Student: The shift-invert rule says that each step of inverse iteration multiplies the vector error by |E_a − s|/|E_b − s|, where E_a and E_b are the levels nearest and next nearest to the shift s. But next to the local mode of carbon in silicon lies a whole phonon band. Why should one level of it count?

Lecturer: Find where a single level enters. Take H u_j = E_j S u_j, with H real symmetric, S positive definite and u_iᵀS u_j = δ_ij. For vibrations H holds the force constants, S is the diagonal mass matrix, and the E_j = ω_j² are the eigenvalues of the dynamical matrix S^(−1/2) H S^(−1/2). Since (H − sS)u_j = (E_j − s)S u_j, a fixed real shift that is not an eigenvalue gives

(H − sS)⁻¹ S u_j = u_j/(E_j − s).

Start from v₀ = Σ α_j u_j, with weights w_j = α_j² summing to 1, and apply this map n times. Discard levels of zero weight, merge degenerate ones, and let a be strictly the nearest. The error t_n, the tangent of the angle between the iterate and u_a in the S metric, obeys

t_n² = Σ_(j≠a) (w_j/w_a) [(E_a − s)/(E_j − s)]^(2n).   (1)

Student: That is still a sum, with a different ratio in every term.

Lecturer: Call the third nearest level c, and put ρ = |E_a − s|/|E_b − s| and η = |E_b − s|/|E_c − s|. Then

t_n² = (w_b/w_a) ρ^(2n) [1 + (w_c/w_b) η^(2n) + …].

The rule replaces the bracket by 1. It assumes that b is isolated, so that η^(2n) and the later terms have died away. In a band η tends to 1 as the crystal grows, and we must keep the sum.

Student: Then you need every weight.

Lecturer: Assume a model: an infinite chain with equal nearest-neighbour springs, silicon masses M and one carbon mass m, with ε = 1 − m/M. Measure masses in units of M and E in units of the band top, so the host band is E = sin²(q/2), with q from −π to π. For z > 1 the on-site element of the host's (H − zS)⁻¹ is

g(z) = (1/2π) ∫ dq/[sin²(q/2) − z] = −1/√(z(z − 1)).

The carbon adds εz to one diagonal element of H − zS, which turns g at that site into g/(1 + εzg). Start with the carbon alone displaced. Then w_j is 1 − ε times the squared carbon amplitude of u_j, so

Σ_j w_j/(E_j − z) = −(1 − ε)/[√(z(z − 1)) − εz].

The pole and its residue give the local mode:

E_a = 1/(1 − ε²),   w_a = 2ε/(1 + ε).

The imaginary part at z = E + i0, divided by π, gives the weight density in the band:

w(E) = √((1 − E)/E) / [π(1 + ε)(E_a − E)].

Student: That vanishes at the band top. How can a level with no weight set the rate?

Lecturer: Levels arbitrarily close to it do have weight. Put x = 1 − E, d = s − 1 and Δ = E_a − 1. Take d > Δ/2, so the local mode is nearest, and let E_b be the band top, so ρ = |E_a − s|/d. Equation (1) becomes

t_n² = [ρ^(2n)/(2πε)] ∫₀¹ √(x/(1 − x)) (1 + x/d)^(−2n) dx/(Δ + x).   (2)

Substitute 1 + x/d = e^y. The integrand is now (d^(3/2)/Δ) √y e^(−2ny) times a power series in y that starts with 1. The integral of √y e^(−2ny) over positive y is (√π/2)(2n)^(−3/2), so Watson's lemma gives, for large n,

t_n = A ρⁿ n^(−3/4) [1 + B/n + O(1/n²)],   A² = (d/2)^(3/2)/(4√π εΔ),

with B independent of n. In the ratio of successive errors B cancels at order 1/n:

r_n = t_(n+1)/t_n = ρ [1 − 3/(4n) + O(1/n²)].   (3)

The first correction is −3/(4n), a power of n in place of the exponential η^(2n).

Student: It is negative. You add levels and converge faster?

Lecturer: Faster than the band top predicts. Each step multiplies every term of (1) by at most ρ², and the deeper levels by less. Hence r_n ≤ ρ and t_n ≤ t₀ρⁿ, where t₀² = (1 − w_a)/w_a. The rule survives as a bound.

Student: How much does that matter for carbon?

Lecturer: Take m = 12 amu and M = 27.98 amu. Assume that the band top lies at silicon's transverse optical wavenumber, 517 cm⁻¹ (compiled value, Ioffe Institute). The model's local mode is then at 630 cm⁻¹. A shift at 600 cm⁻¹ gives ρ = 0.396.

From (2), r₅ = 0.342, which is 13.7% below ρ; the first correction in (3) gives 0.336. At n = 10 the two values are 0.367 and 0.366, and the true ratio is 7.1% below ρ. To bring the error under 10⁻⁸, the bound t₀ρⁿ asks for 20 steps, whereas (2) needs 16.

The true ratio stays below the plain rule's ρ at every step and closes the gap only as 1/n, while the first correction in (3) follows it closely from about n = 10 on. Both are plotted against the step number n for carbon in the infinite chain, with the shift held at 600 cm⁻¹, so that ρ = 0.396.

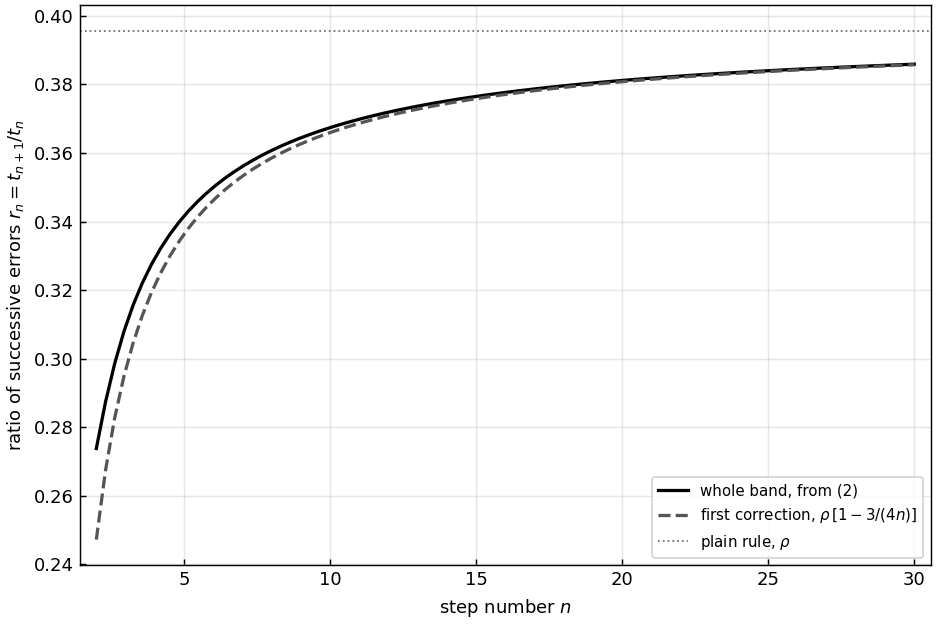

Student: But my supercell is finite. Its levels are discrete, so the plain rule must return.

Lecturer: It returns as n → ∞, with the cell's own E_b. Close the chain into a ring of 64 atoms. Modes odd about the carbon have zero weight, and diagonalising the even ones gives η = 0.986. So η^(2n) takes about 34 steps to fall by a factor e, more than the 16 steps we just counted. Iterating directly on this ring gives r₅ = 0.342, the value of the infinite chain.